## Appendix. VSCF and VMP2 for a stretch–bend pair near Fermi resonance

### Problem

Model the symmetric stretch (mode 1) and one bend component (mode 2) of CO₂ by

$$H=\frac{\omega_1}{2}(p_1^2+q_1^2)+\frac{\omega_2}{2}(p_2^2+q_2^2)+\frac{\phi}{2}q_1q_2^2 .$$

The coordinates are dimensionless, $[q_j,p_k]=i\delta_{jk}$, and energies are divided by $hc$. Rotation and the second bend component are omitted. The assumed parameters are $\omega_1$ = 1350 cm⁻¹, $\omega_2$ = 670 cm⁻¹ and $\phi$ = 150 cm⁻¹, so all results belong to the model. Write $N_k=n_k+\tfrac12$ for the quantum numbers $n_k$.

(a) Find the vibrational self-consistent field (VSCF) energies of the states $(n_1,n_2)=(0,0)$, $(1,0)$ and $(0,2)$.

(b) Add the second-order vibrational Møller–Plesset (VMP2) correction.

(c) Find the coefficients $x_{22}$ of $N_2^2$ and $x_{12}$ of $N_1N_2$ in the energy to order $\phi^2$.

(d) Compare the VMP2 splitting of the two excited states with a treatment that diagonalises their coupling.

The cubic potential is unbounded below. Levels therefore mean solutions that join the harmonic ones as $\phi\to0$, or eigenvalues in a stated finite basis.

### Solution

**(a) Modals.** Making $\langle H\rangle$ stationary for a product $\chi_1(q_1)\chi_2(q_2)$ gives each modal $\chi_k$ the coupling averaged over the other. With $d=\langle q_1\rangle$ and $s=\langle q_2^2\rangle$, the mean-field operators are

$$h_1=\frac{\omega_1}{2}(p_1^2+q_1^2)+\frac{\phi s}{2}q_1,\qquad h_2=\frac{\omega_2}{2}p_2^2+\frac{\omega_2+\phi d}{2}q_2^2 .$$

Completing the square shows that $h_1$ is a displaced oscillator with eigenvalues $\omega_1N_1-\omega_1d^2/2$. The operator $h_2$ is an oscillator of wavenumber $\Omega=y\omega_2$. Thus

$$d=-\frac{\phi s}{2\omega_1},\qquad y^2=1+\frac{\phi d}{\omega_2},\qquad s=\frac{N_2}{y}.$$

Eliminating $d$ and $s$ gives

$$y^3-y+\lambda=0,\qquad \lambda=\frac{\phi^2N_2}{2\omega_1\omega_2}.$$

For $0<\lambda<2/(3\sqrt3)$, the root that tends to 1 as $\lambda\to0$ is

$$y=\frac{2}{\sqrt3}\cos\left[\frac13\arccos\left(-\frac{3\sqrt3}{2}\lambda\right)\right]<1,$$

so the bend is softened. The sum $h_1+h_2$ counts the mean coupling twice. We therefore take $H_0=h_1+h_2-\phi ds/2$, whose eigenvalue for the chosen state is

$$E_{\rm VSCF}=\omega_1N_1+\Omega N_2+\tfrac12\omega_1d^2. \tag{1}$$

For $(0,2)$, $\lambda$ = 0.03109 and $y$ = 0.98407. The three terms give 675.00 cm⁻¹ + 1648.32 cm⁻¹ + 13.45 cm⁻¹ = 2336.77 cm⁻¹. The table below includes the other states.

**(b) VMP2.** The perturbation factorises:

$$H-H_0=\frac{\phi}{2}(q_1-d)(q_2^2-s).$$

Each factor has zero mean in its reference modal. The first-order correction and all matrix elements to single-mode excitations therefore vanish; the latter is the Brillouin condition. In the eigenfunctions of $h_1$ and $h_2$,

$$\langle n_1+1|q_1-d|n_1\rangle=\sqrt{\frac{n_1+1}{2}},\qquad \langle n_2+2|q_2^2|n_2\rangle=\frac{\sqrt{(n_2+1)(n_2+2)}}{2y}.$$

At most four states, $(n_1\pm1,n_2\pm2)$, contribute. For $\omega_1\ne2\Omega$, summing squared elements over differences of $H_0$ eigenvalues gives

$$E^{(2)}=\frac{\phi^2}{32y^2}\left[\frac{n_1(n_2+1)(n_2+2)-(n_1+1)n_2(n_2-1)}{\omega_1-2\Omega}+\frac{n_1n_2(n_2-1)-(n_1+1)(n_2+1)(n_2+2)}{\omega_1+2\Omega}\right].$$

The numerators equal $\pm4N_1N_2-N_2^2-\tfrac34$, with the upper sign for the first. Hence

$$E^{(2)}=\frac{\phi^2}{16y^2}\,\frac{\omega_1\left(N_2^2+\tfrac34\right)-8\Omega N_1N_2}{4\Omega^2-\omega_1^2}. \tag{2}$$

With $E_{\rm VMP2}=E_{\rm VSCF}+E^{(2)}$:

| State | $d$ | $\Omega$ (cm⁻¹) | $E_{\rm VSCF}$ (cm⁻¹) | $E^{(2)}$ (cm⁻¹) | $E_{\rm VMP2}$ (cm⁻¹) |
|---|---|---|---|---|---|
| (0,0) | -0.0279 | 667.91 | 1009.48 | -0.53 | 1008.95 |
| (1,0) | -0.0279 | 667.91 | 2359.48 | 98.70 | 2458.17 |
| (0,2) | -0.1411 | 659.33 | 2336.77 | -49.60 | 2287.17 |

**(c) Anharmonic constants.** Inserting $y=1-\lambda/2+O(\lambda^2)$ into Eq. (1) gives

$$E_{\rm VSCF}=\omega_1N_1+\omega_2N_2-\frac{\phi^2N_2^2}{8\omega_1}+O(\phi^4).$$

To order $\phi^2$ we may set $y=1$ and $\Omega=\omega_2$ in Eq. (2), so

$$\boxed{x_{22}=-\frac{\phi^2}{8\omega_1}+\frac{\phi^2\omega_1}{16(4\omega_2^2-\omega_1^2)},\qquad x_{12}=-\frac{\phi^2\omega_2}{2(4\omega_2^2-\omega_1^2)}.}$$

VSCF contributes -2.08 cm⁻¹ to $x_{22}$ and VMP2 adds -70.57 cm⁻¹. The constant $x_{12}$ = 280.2 cm⁻¹ comes entirely from VMP2. Both VMP2 terms diverge at the Fermi resonance $\omega_1=2\omega_2$; here $\omega_1-2\omega_2$ = 10 cm⁻¹.

**(d) The resonant pair.** The unexpanded correction has its pole at $\omega_1=2\Omega$. Its resonant term vanishes for $(0,0)$ and equals $\pm(\phi/4y)^2/(\omega_1-2\Omega)$ for $(1,0)$ and $(0,2)$, respectively. The ratios of the coupling $\phi/4y$ to the gap $\omega_1-2\Omega$ are 2.65 and 1.22. Both exceed one, so neither is a small expansion parameter.

Instead, keep the coupling $W=\phi/4$ = 37.5 cm⁻¹ between the harmonic states $|1,0\rangle$ and $|0,2\rangle$ in a $2\times2$ matrix. Its diagonal elements are the energies to order $\phi^2$ without the resonant term:

$$D_{n_1n_2}=\omega_1N_1+\omega_2N_2-\frac{\phi^2N_2^2}{8\omega_1}-\frac{\phi^2\left(4N_1N_2+N_2^2+\tfrac34\right)}{32(\omega_1+2\omega_2)}.$$

The off-diagonal element has no second-order part, because two actions of $q_1$ change $n_1$ by an even number. The eigenvalues

$$E_\pm=\frac{D_{10}+D_{02}}{2}\pm\sqrt{\frac{(D_{10}-D_{02})^2}{4}+W^2}$$

stay finite at resonance. With $D_{10}$ = 2358.4 cm⁻¹ and $D_{02}$ = 2333.8 cm⁻¹, they are $E_-$ = 2306.7 cm⁻¹ and $E_+$ = 2385.6 cm⁻¹.

As a check, diagonalising $H$ in the harmonic basis $n_1=0,\dots,7$ and $n_2=0,2,\dots,14$ places the pair at 2306.1 cm⁻¹ and 2385.7 cm⁻¹, a splitting of 79.6 cm⁻¹. The $2\times2$ matrix gives 78.9 cm⁻¹. VMP2 gives 171.0 cm⁻¹, which exceeds the finite-basis splitting by a factor of 2.15.

The comparison of the three splittings extends to other couplings when $\phi$ is varied at fixed $\omega_1$ = 1350 cm⁻¹ and $\omega_2$ = 670 cm⁻¹. All three curves start from the harmonic gap $\omega_1-2\omega_2$ = 10 cm⁻¹ and agree while $W=\phi/4$ is small compared with it. Once $W$ is comparable to this gap, VMP2 overestimates the splitting, whereas the $2\times2$ matrix stays close to the finite-basis result over the whole range shown.

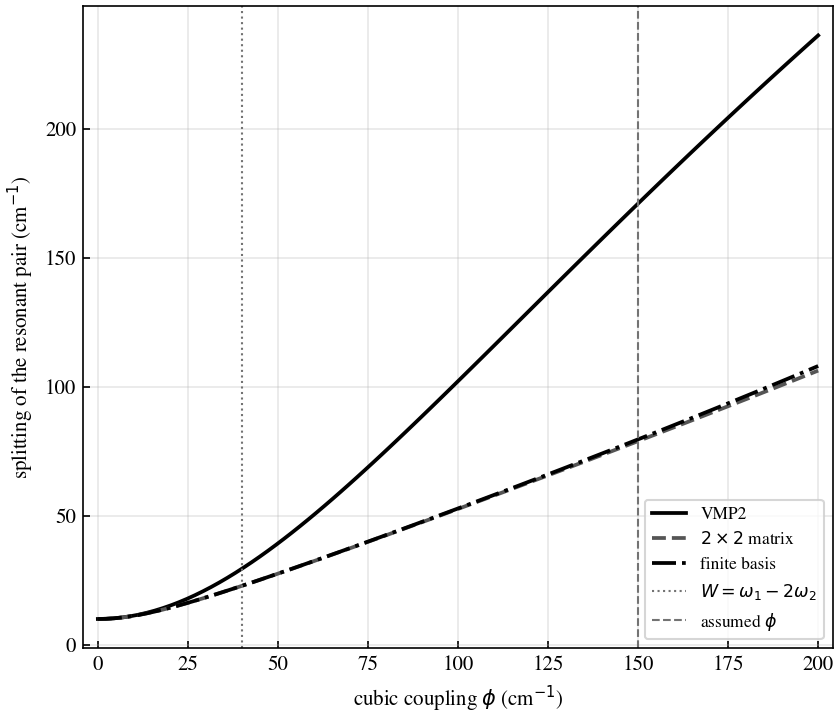

